# Mean and peak resistance of a uniformly heated disc from two flux profiles

## Premises and definitions

I model a gallium nitride hot spot on thick diamond as a heat source of zero thickness, a disc of radius $a$, in perfect thermal contact with a half-space $z>0$. The disc delivers a steady power $P$. The half-space obeys Fourier's law with a constant, isotropic conductivity $k$ and contains no heat sources. Its surface is adiabatic outside the disc, and the temperature rise $\theta$ tends to zero far from the disc. I take the flux into the solid to be axisymmetric.

With $r$ the distance from the axis and $\rho=r/a$, I write the area average over the disc as

$$\langle w\rangle=2\int_0^1 w(\rho)\,\rho\,d\rho .$$

I scale the flux $q$ and the surface temperature as

$$q=\frac{P}{\pi a^2}\,f(\rho),\qquad \theta(r,0)=\frac{P}{ka}\,u_f(\rho).$$

A profile $f$ that carries the power $P$ has $\langle f\rangle=1$. A resistance is a temperature rise divided by $P$, and I use three of them, built on the centre temperature, the area average and the flux-weighted average:

$$R_0=\frac{u_f(0)}{ka},\qquad R_{\rm mean}=\frac{\langle u_f\rangle}{ka},\qquad R_{\rm w}=\frac{\langle f\,u_f\rangle}{ka}. \tag{1}$$

For a uniform flux, $f=1$, the last two coincide. For an isothermal disc all three coincide, and I call their common value $R_{\rm iso}$.

## From flux to temperature

A point source of power $dP$ on the adiabatic surface sends its heat through hemispheres of area $2\pi d^2$, so it raises the temperature at distance $d$ by $dP/(2\pi k d)$. Superposition over the disc gives

$$u_f(\rho)=\frac{1}{2\pi^2}\int_{\rm disc}\frac{f(\rho')\,d^2\rho'}{|\boldsymbol\rho-\boldsymbol\rho'|}. \tag{2}$$

The kernel is symmetric in its two points, so any two profiles $f$ and $g$ obey the reciprocity relation

$$\langle f\,u_g\rangle=\langle g\,u_f\rangle . \tag{3}$$

To evaluate (2) at a point of the disc, I use polar coordinates centred on that point. The distance in the area element then cancels the distance in the denominator. Two opposite rays join into one chord, at an angle $\varphi$ between $0$ and $\pi$ to the radius through the point. This chord passes the centre at a distance $\rho\sin\varphi$, so its half-length is

$$b=\sqrt{1-\rho^2\sin^2\varphi}.$$

If $t$ is the position along the chord measured from its midpoint, then $1-\rho'^2=b^2-t^2$, and (2) becomes

$$u_f(\rho)=\frac{1}{2\pi^2}\int_0^\pi d\varphi\int_{-b}^{b}f\,dt . \tag{4}$$

## The two basis functions

I take two profiles, each with unit average:

$$f_{\rm I}=\frac{1}{2\sqrt{1-\rho^2}},\qquad f_{\rm U}=1 .$$

**The isothermal profile.** On a chord, $f_{\rm I}=1/(2\sqrt{b^2-t^2})$, and its integral from $-b$ to $b$ is $\pi/2$ whatever the value of $b$. Equation (4) gives

$$u_{\rm I}=\frac14$$

at every point of the disc. This field has a constant temperature on the disc and no flux through the rest of the surface. By the uniqueness theorem for Laplace's equation it is the field of the isothermal disc, so $R_{\rm iso}=1/(4ka)$.

**The uniform profile.** The chord integral of $f_{\rm U}$ is the chord length $2b$, so

$$u_{\rm U}(\rho)=\frac{2}{\pi^2}E(\rho^2),\qquad E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\varphi}\;d\varphi . \tag{5}$$

Here $E$ is the complete elliptic integral of the second kind, written with the parameter $m$. From $E(0)=\pi/2$ and $E(1)=1$ I get $u_{\rm U}=1/\pi$ at the centre and $2/\pi^2$ at the rim.

The integrand of (5) falls as $\rho$ grows, so the centre is the hottest point of the disc. Reflection in the plane $z=0$ extends $\theta$ to a function that is harmonic off the disc and vanishes at infinity. The maximum principle then makes the centre the hottest point of the whole solid.

For the area average I do the radial integral first:

$$\int_0^1\rho\sqrt{1-\rho^2\sin^2\varphi}\;d\rho=\frac{1-\cos^3\varphi}{3\sin^2\varphi}=\frac13\left(\cos\varphi+\frac{1}{1+\cos\varphi}\right).$$

The two terms in the bracket have the antiderivatives $\sin\varphi$ and $\tan(\varphi/2)$, and each contributes $1$ between $0$ and $\pi/2$. Therefore

$$\langle u_{\rm U}\rangle=\frac{4}{\pi^2}\cdot\frac23=\frac{8}{3\pi^2}. \tag{6}$$

Since $u_{\rm U}$ varies across the disc, no single profile has both a uniform flux and a uniform temperature. Two basis functions are thus the fewest that can contain both boundary conditions.

## The two-by-two model

I define the dimensionless resistance matrix $M_{ij}=\langle f_i\,u_j\rangle$, with the indices in the order I, U. Because $u_{\rm I}=1/4$ and both profiles have unit average, $M_{\rm II}=M_{\rm UI}=1/4$. Reciprocity (3) gives $M_{\rm IU}=1/4$, and (6) supplies the last entry:

$$M=\begin{pmatrix}\frac14&\frac14\\ \frac14&\frac{8}{3\pi^2}\end{pmatrix}.$$

I now replace $f_{\rm U}$ by the difference $g=f_{\rm U}-f_{\rm I}$. This profile has $\langle g\rangle=0$: it draws heat from the ring $\rho>\sqrt3/2$ and puts the same amount into the region inside that ring. Its temperature $u_g=u_{\rm U}-1/4$ is positive at the centre and negative at the rim. In the basis $(f_{\rm I},g)$ the matrix is diagonal:

$$M'=\begin{pmatrix}\frac14&0\\ 0&\Delta\end{pmatrix},\qquad \Delta=\frac{8}{3\pi^2}-\frac14 . \tag{7}$$

The second entry is positive, with $\Delta$ = 0.02019. The first basis function carries all the power, and the second redistributes it.

Fixing the power at $P$ leaves one real coefficient $s$:

$$f_s=f_{\rm I}+s\,g=(1-s)f_{\rm I}+s f_{\rm U},\qquad u_s=\frac14+s\left(u_{\rm U}-\frac14\right). \tag{8}$$

The isothermal disc is $s=0$, and the uniform flux is $s=1$. For $s\le1$ the flux is least at the centre, where it equals $(1+s)/2$, so it is nowhere negative for $-1\le s\le1$. Inserting (8) into (1), and using (7) for the weighted average, I obtain

$$ka\,R_0=\frac14+s\left(\frac1\pi-\frac14\right),\qquad ka\,R_{\rm mean}=\frac14+s\Delta,\qquad ka\,R_{\rm w}=\frac14+s^2\Delta . \tag{9}$$

At $s=1$ the centre is the peak, so I write $R_{\max}$ for $R_0$. The uniform-flux disc has

$$\boxed{R_{\max}=\frac{1}{\pi ka},\qquad R_{\rm mean}=\frac{8}{3\pi^2ka}} \tag{10}$$

The ratios among these resistances and $R_{\rm iso}$ contain neither $k$ nor $a$:

| Ratio | Closed form | Value |
|---|---|---|
| $R_{\rm mean}/R_{\rm iso}$ | $\tfrac23(4/\pi)^2$ | 1.081 |
| $R_{\max}/R_{\rm iso}$ | $4/\pi$ | 1.273 |
| $R_{\max}/R_{\rm mean}$ | $3\pi/8$ | 1.178 |

The mean lies above the isothermal value by the fraction $4\Delta$, which is 8.1 percent. The peak lies above it by 27 percent.

Equation (9) also explains the sign of the excess in the mean. The weighted resistance is quadratic in $s$ and has its minimum at the isothermal disc. The mean resistance is linear in $s$ and falls below $R_{\rm iso}$ for $s<0$. For uniform flux the mean equals the weighted resistance, so it has to lie above that minimum.

## Comparison with the general statement

### The uniform disc as a boundary-value problem

As a check that does not use the chord construction, I write the field in the whole half-space as a continuum of Bessel modes:

$$\theta(r,z)=\frac{P}{\pi ka}\int_0^\infty J_1(x)\,J_0(x\rho)\,e^{-xz/a}\,\frac{dx}{x}. \tag{11}$$

Each mode $J_0(x\rho)e^{-xz/a}$ solves Laplace's equation and decays with depth. The flux $-k\,\partial\theta/\partial z$ at the surface is $P/(\pi a^2)$ times $\int_0^\infty J_1(x)J_0(x\rho)\,dx$. This is Weber's discontinuous integral, equal to $1$ for $\rho<1$ and to $0$ for $\rho>1$, so (11) meets the boundary conditions of the uniform disc.

At the centre $J_0=1$, and over the disc $\langle J_0(x\rho)\rangle=2J_1(x)/x$. The Weber–Schafheitlin integrals $\int_0^\infty J_1\,dx/x=1$ and $\int_0^\infty J_1^2\,dx/x^2=4/(3\pi)$ then give

$$ka\,R_{\max}=\frac1\pi\int_0^\infty\frac{J_1(x)}{x}\,dx=\frac1\pi,\qquad ka\,R_{\rm mean}=\frac2\pi\int_0^\infty\frac{J_1(x)^2}{x^2}\,dx=\frac{8}{3\pi^2}.$$

The continuum of modes returns the two values in (10).

### An arbitrary flux profile

Green's identity, with $\theta$ falling at least as fast as the inverse distance, gives

$$\int_{\rm disc}q\,\theta\,dA=k\int_{z>0}|\nabla\theta|^2\,dV .$$

Hence $\langle h\,u_h\rangle>0$ for every nonzero profile $h$ for which the integral is finite.

I now take any profile $f$ with $\langle f\rangle=1$ and finite $R_{\rm w}$. I split it into a member of the model and a remainder, choosing $s$ so that the model reproduces its mean temperature:

$$f=f_s+h,\qquad s=\frac{\langle u_f\rangle-1/4}{\Delta}.$$

By construction $\langle h\rangle=0$ and $\langle u_h\rangle=0$. Reciprocity gives $\langle f_{\rm I}\,u_h\rangle=\langle h\rangle/4=0$, and $\langle f_{\rm U}\,u_h\rangle=\langle u_h\rangle=0$ as well. The remainder is therefore uncoupled from both basis functions, and

$$ka\,R_{\rm w}=\frac14+s^2\Delta+\langle h\,u_h\rangle\;\ge\;\frac14+\frac{\left(ka\,R_{\rm mean}-1/4\right)^2}{\Delta}. \tag{12}$$

Equality holds when $h=0$, and the inequality is strict otherwise. Among all these profiles with a given mean temperature, the member of the two-function model has the least weighted resistance. Setting $s=0$ and $h=0$ shows that the isothermal disc has the least weighted resistance of them all. A larger basis cannot lower that minimum, and it leaves (10) unchanged, since the uniform flux has $s=1$ and $h=0$.

To try (12) on a profile outside the model, I take the dome $f=\tfrac32\sqrt{1-\rho^2}$. Its chord integral is $3\pi b^2/4$, and (4) gives

$$u_f=\frac38\left(1-\frac{\rho^2}{2}\right).$$

With $\langle\rho^2\rangle=1/2$ and $\langle f\rho^2\rangle=2/5$, I find $ka\,R_{\rm mean}=\tfrac38\cdot\tfrac34$ = 0.28125 and $ka\,R_{\rm w}=\tfrac38\cdot\tfrac45$ = 0.3000. The matching coefficient is $s$ = 1.548, and the right side of (12) is 0.2984. This is below $ka\,R_{\rm w}$, and the remainder accounts for the difference, $\langle h\,u_h\rangle$ = 0.00163.

## Numbers for the model hot spot

I take a spot of radius 10 µm that delivers 2 W. For the half-space that stands for the diamond I assume a conductivity of 1500 W/(m K), so the values below belong to this model. The average flux is 6.37 × 10⁵ W/cm², the resistance scale $1/(ka)$ is 66.7 K/W, and the temperature scale $P/(ka)$ is 133 K.

The isothermal disc has $R_{\rm iso}$ = 16.7 K/W. For uniform flux, (10) gives $R_{\rm mean}$ = 18.0 K/W and $R_{\max}$ = 21.2 K/W. Equations (8) and (9) give these temperature rises at the same power:

| $s$ | Flux profile | Centre (K) | Rim (K) | Area mean (K) | Flux-weighted (K) |
|---|---|---|---|---|---|
| $-1$ | zero at the centre | 24.2 | 39.6 | 30.6 | 36.0 |
| $0$ | isothermal | 33.3 | 33.3 | 33.3 | 33.3 |
| $1/2$ | equal mixture | 37.9 | 30.2 | 34.7 | 34.0 |
| $1$ | uniform | 42.4 | 27.0 | 36.0 | 36.0 |

If I applied the isothermal formula to the uniformly heated spot, I would underestimate its mean rise by 2.7 K and its peak rise by 9.1 K.

Compared with the isothermal disc, the uniformly heated spot is hotter at the centre and cooler at the rim, as the surface temperatures from (8) show for $P$ = 2 W, $a$ = 10 µm and $k$ = 1500 W/(m K). Its rise falls from 42.4 K to 27.0 K across the disc, and its area mean of 36.0 K lies above the isothermal 33.3 K. The equal mixture runs halfway between the two profiles, and all three cross at the radius where $u_{\rm U}=1/4$.

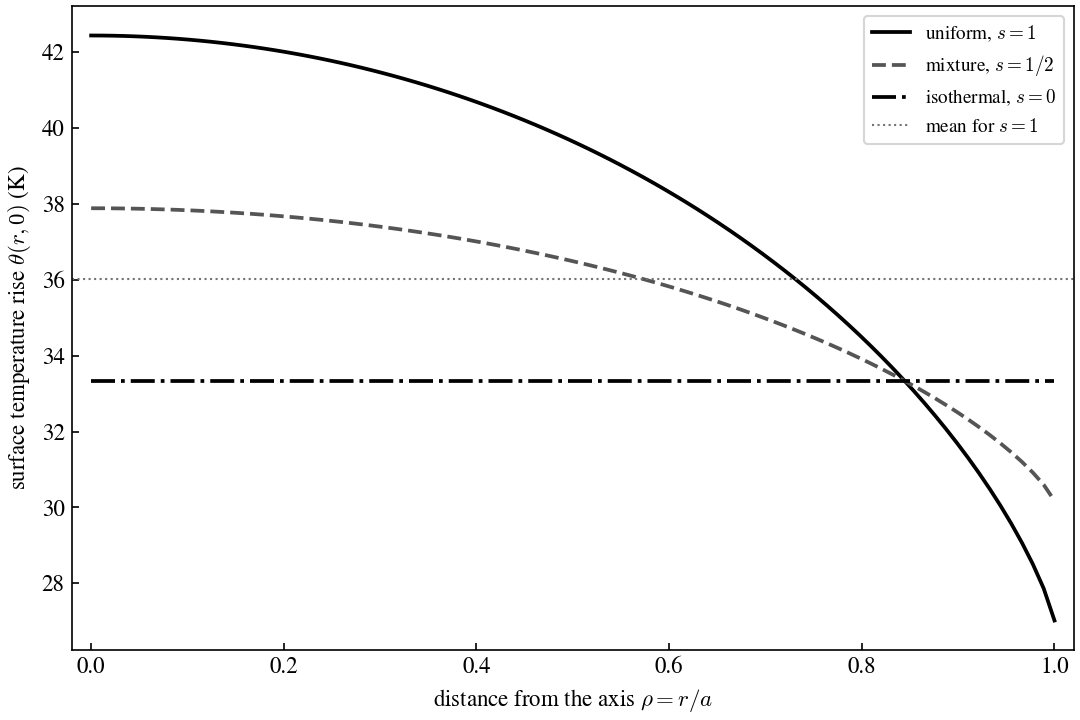

Finally I keep the flux uniform and replace the perfect contact by an interface with an assumed resistance per unit area of $r_{\rm b}$ = 1.0 × 10⁻⁸ m² K/W. The flux entering the half-space is the same as before, and so is the field $\theta$. The source is warmer than the surface beneath it by the uniform step $r_{\rm b}P/(\pi a^2)$, which is 63.7 K. Its mean rise becomes 99.7 K and its peak rise 106.1 K. The step cancels in their difference,

$$\theta_{\max}-\theta_{\rm mean}=\frac{P}{\pi ka}\left(1-\frac{8}{3\pi}\right),$$

which is 6.4 K with or without the interface resistance.